Equivalent hold time of a linear temperature ramp

The question

A silicon wafer carries a thin sheet of antimony at its surface. It is heated at a constant 10 K/min to 1200 °C. Diffusion during the ramp equals that of a certain time spent at the peak temperature. Now change one thing: the ramp rate, the diffusivity prefactor, the activation energy, the peak temperature, the starting temperature or the cooling. Which way does the equivalent time move, and by how much? Does the antimony profile follow it?

Each answer below comes twice, first by reasoning about signs and rough sizes, then by calculation.

Model and conventions

T is absolute temperature, and a Celsius reading is converted by adding 273.15 K. R is the ramp rate, taken positive for heating and cooling alike. T₀ is the peak temperature. The diffusivity is

D(T) = D₀ exp(−E/(kB T)),

with assumed activation energy E = 4.0 eV and assumed prefactor D₀ = 4 cm²/s. These two parameters define a model of antimony in silicon, and all results that use them belong to the model.

D depends on temperature alone, not on concentration or depth. The surface stays in place and lets no dopant through. With z the depth below the surface, the concentration C obeys

∂C/∂t = D(T(t)) ∂²C/∂z².

Define the thermal budget Θ = ∫ D dt. Since dΘ = D dt, the equation becomes

∂C/∂Θ = ∂²C/∂z².

Neither this equation nor the zero-flux condition contains time. Two schedules with the same Θ therefore turn the same initial profile into the same final profile. For a thin initial sheet with dose Q per area, that profile is

C = Q/√(πΘ) · exp(−z²/(4Θ)), z ≥ 0.

The concentration falls to 1/e of its surface value at the depth 2√Θ. The equivalent hold time expresses the same budget in minutes at the peak:

t_eq = Θ/D(T₀).

Two quantities thus have to be kept apart. Θ fixes the profile. t_eq is Θ measured with a clock whose speed is D(T₀). A change that alters D(T₀) can move the two by very different factors.

From the ramp to the formula

On the ramp dt = dT/R. Starting far below T₀ means here that the lower limit of the integral is replaced by zero absolute temperature; change 6 gives the size of this step. Then

t_eq = (1/R) ∫₀^T₀ exp[−(E/kB)(1/T − 1/T₀)] dT.   (1)

Set x = E/(kB T₀) and v = E/(kB T) − x. This gives T = T₀/(1 + v/x) and dT = −(T₀/x) dv/(1 + v/x)². The limits T = 0 and T = T₀ become v = ∞ and v = 0, so

t_eq = (ΔT/R) S(x), with ΔT = T₀/x = kB T₀²/E,   (2)

S(x) = ∫₀^∞ e^(−v)/(1 + v/x)² dv.   (3)

The integrand in (3) lies below e^(−v) for v > 0 and rises with x. Hence S is less than 1 and grows with x.

To obtain the series, expand 1/(1 + w)² = 1 − 2w + 3w² − 4w³ + … with w = v/x, and use ∫₀^∞ vⁿ e^(−v) dv = n!. The result is

S = 1 − 2/x + 6/x² − 24/x³ + …,

and the budget of the ramp is

∫ D dt = D(T₀) · kB T₀²/(E R) · [1 − 2kB T₀/E + 6(kB T₀/E)² − …].

The general term is (−1)ⁿ(n + 1)!/xⁿ. In size, this term is (n + 1)/x times the one before it, so the terms eventually grow and the series diverges for every finite x. It is still usable. By Taylor's theorem with the Lagrange remainder, the error of a truncated expansion of 1/(1 + w)² has the sign of the first omitted term and is smaller in size. Integration with the positive weight e^(−v) preserves both properties. A truncated S therefore misses the integral by less than the first omitted term.

The reference case

For the model at 1200 °C, x = 31.5 and ΔT = 46.8 K. The equivalent hold time at 10 K/min is:

• one term: 4.675 min
• two terms: 4.379 min
• three terms: 4.407 min
• integral (3): 4.404 min

The peak diffusivity is 8.27 × 10⁻¹⁴ cm²/s. The ramp alone gives Θ = 2.19 × 10⁻¹¹ cm² and a 1/e depth 2√Θ = 93.5 nm. The following changes start from these values, and their calculations use the integral.

Sensitivities for the reasoning

Differentiate Θ = (1/R)∫₀^T₀ D dT with respect to its upper limit: dΘ/dT₀ = D(T₀)/R. Division by Θ gives

d ln Θ/dT₀ = 1/(R t_eq) = 1/(ΔT S).   (4)

Because t_eq = Θ/D(T₀) and d ln D/dT₀ = 1/ΔT, it follows that

dt_eq/dT₀ = 1/R − t_eq/ΔT = (1 − S)/R.   (5)

This is positive, since S < 1. The ramp gains budget as the peak rises, but the clock D(T₀) speeds up nearly as much. What remains for t_eq is a small difference.

In logarithmic form, (5) reads d ln t_eq/d ln T₀ = p with

p = x(1 − S)/S = 2 − 2/x + …

By (2), R t_eq/T₀ depends on x alone, and x is proportional to E/T₀. The corresponding exponent for E at fixed T₀ is therefore 1 − p. In the reference case p = 1.94. Near it, t_eq varies as R⁻¹, as T₀ to the power 1.94, and as E to the power −0.943.

Change 1: heat at 20 K/min

Reasoning. The wafer passes through the same temperatures but spends half as long in each interval. Both t_eq and Θ must halve. The depth 2√Θ falls by the factor 1/√2, since it follows the square root of the budget.

Calculation. Equation (2) gives t_eq = 2.20 min instead of 4.40 min. The 1/e depth becomes 66.1 nm. The factor 1/2 holds for each E and T₀ in the model, because S does not contain R.

Change 2: double the prefactor D₀

Reasoning. D doubles at each temperature. The budget doubles, but so does the speed of the clock, and the two cancel in t_eq.

Calculation. D₀ is absent from (1), so t_eq stays at 4.40 min. Θ rises to 4.37 × 10⁻¹¹ cm², and the 1/e depth grows by √2 to 132 nm. An unchanged equivalent time does not imply an unchanged profile.

Change 3: lower the activation energy to an assumed 3.5 eV

Reasoning. A smaller E makes D fall less steeply below the peak. The exponential in (1) is then larger at each T < T₀, so t_eq rises. The exponent 1 − p predicts a factor of about (3.5/4.0)^(1−p) = 1.134.

Calculation. Now x = 27.6, and (2) gives t_eq = 4.99 min, a factor of 1.134.

The effect on the profile depends on what is held fixed:

• If D(T₀) is held fixed by adjusting D₀, Θ rises by the same factor, 1.13.
• If D₀ is held fixed, the peak diffusivity rises by exp[(4.0 eV − 3.5 eV)/(kB T₀)] = 51.4. Θ then rises by a factor of 58.2.

The statement "E is lowered" is thus incomplete for the profile, although it is complete for t_eq.

Change 4: overshoot the peak by 10 K

The ramp continues at the same rate until it is 10 K hotter, and t_eq now refers to the new peak.

Reasoning. By (5), t_eq rises by about (1 − S) · 10 K/R, or 3.49 s. By (4), ln Θ rises by about 10 K/(ΔT S), which means a factor of 1.25. This second estimate is an upper bound: t_eq grows with T₀, so the slope 1/(R t_eq) falls along the way.

Calculation. The equivalent time rises by 3.50 s, or 1.32 percent. The budget rises by a factor of 1.25, and the 1/e depth by 1.12. The overshoot thus acts on the profile mainly through D(T₀), and much less through t_eq.

Change 5: stop the ramp at 1100 °C

Reasoning. Both quantities fall. For t_eq the exponent p suggests a factor near (T₁/T₀)^p = 0.872, where T₁ is the new peak. For Θ an upper bound is available. The ratio of budgets is

φ = Θ(T₁)/Θ(T₀) = [t_eq(T₁)/t_eq(T₀)] · exp[−(E/kB)(1/T₁ − 1/T₀)].   (6)

The bracketed ratio of times is below 1. The exponent equals −(T₀ − T₁)/ΔT multiplied by T₀/T₁, which exceeds 1. Therefore φ < exp[−(T₀ − T₁)/ΔT] = 0.118.

Calculation. Equation (2) at the new peak gives t_eq = 3.84 min, a factor of 0.872. Equation (6) gives φ = 0.0879. The 1/e depth shrinks from 93.5 nm to 27.7 nm.

The minutes in the two cases are minutes at different temperatures. Converted to the old peak of 1200 °C, the shortened ramp is worth φ t_eq(T₀) = 0.387 min.

The thermal budget Θ climbs far more steeply with the peak temperature than the equivalent time t_eq does. Both are plotted on a logarithmic scale as factors relative to the reference ramp to 1200 °C, with the heating rate held at 10 K/min, E at 4.0 eV and D₀ at 4 cm²/s. The curves cross at the reference peak, where both factors are 1.

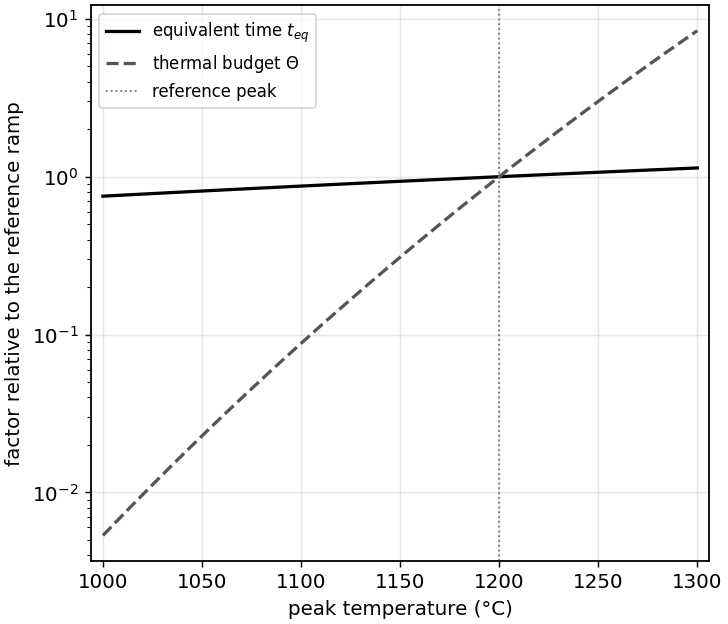

Change 6: start the ramp at 1100 °C

The wafer takes on the starting temperature at once and then follows the original ramp to 1200 °C.

Reasoning. The part of the ramp below 1100 °C is missing, so t_eq and Θ fall. The missing part is exactly the ramp treated in change 5. Its share of the full budget is φ, and no new integral is needed. D(T₀) is unchanged, so t_eq and Θ fall by the same factor, 1 − φ.

Calculation. The loss is 8.79 percent, which leaves t_eq = 4.02 min.

The same argument measures the replacement of the lower limit by zero. For a start at 800 °C, equation (6) with that temperature in place of T₁ gives a missing share of 4.28 × 10⁻⁶. In the model, a start is far below T₀ when T₀ − T_start is many times ΔT, because the share is less than exp[−(T₀ − T_start)/ΔT].

Change 7: add cooling at 5 K/min

After reaching the peak, the wafer cools linearly to far below T₀, with no hold between.

Reasoning. Θ is a sum over time, so the order in which temperatures occur does not matter. Cooling at rate R contributes as much as heating at rate R. Here the cooling takes twice as long over each temperature interval and contributes 2 t_eq. Heating and cooling together give three times the original value.

Calculation. The cooling adds 8.81 min, and the total is 13.2 min. The 1/e depth grows by √3 to 162 nm.

The answers side by side

Factors relative to the reference ramp:

1. Ramp rate doubled: t_eq × 1/2, Θ × 1/2.
2. Prefactor doubled: t_eq × 1, Θ × 2.
3. Activation energy lowered at fixed D₀: t_eq × 1.13, Θ × 58.2.
4. Peak 10 K higher: t_eq × 1.01, Θ × 1.25.
5. Peak lowered to 1100 °C: t_eq × 0.872, Θ × 0.0879.
6. Start at 1100 °C: t_eq × 0.912, Θ × 0.912.
7. Cooling added: t_eq × 3, Θ × 3.

The pattern follows from Θ = D(T₀) t_eq. In changes 1, 6 and 7 the peak diffusivity stays fixed, and both factors agree. In changes 2 to 5 it moves, and the factor for Θ contains the ratio of peak diffusivities as well.

Using the result to set a hold

Suppose the required budget is that of 60 min at 1200 °C, and the schedule includes heating at 10 K/min and cooling at 5 K/min. Budgets add, so the hold at the peak must be

t_hold = 60 min − t_heat − t_cool = 46.8 min,

where t_heat and t_cool are the equivalent times of the two ramps.

If the heating rate is now doubled, the ramp supplies less budget and the hold must become longer. By change 1, the increase is half of t_heat, or 2.20 min. The new hold is 49.0 min. Doubling D₀ instead leaves this hold unchanged, because the required budget and the budgets of both ramps all scale with D₀.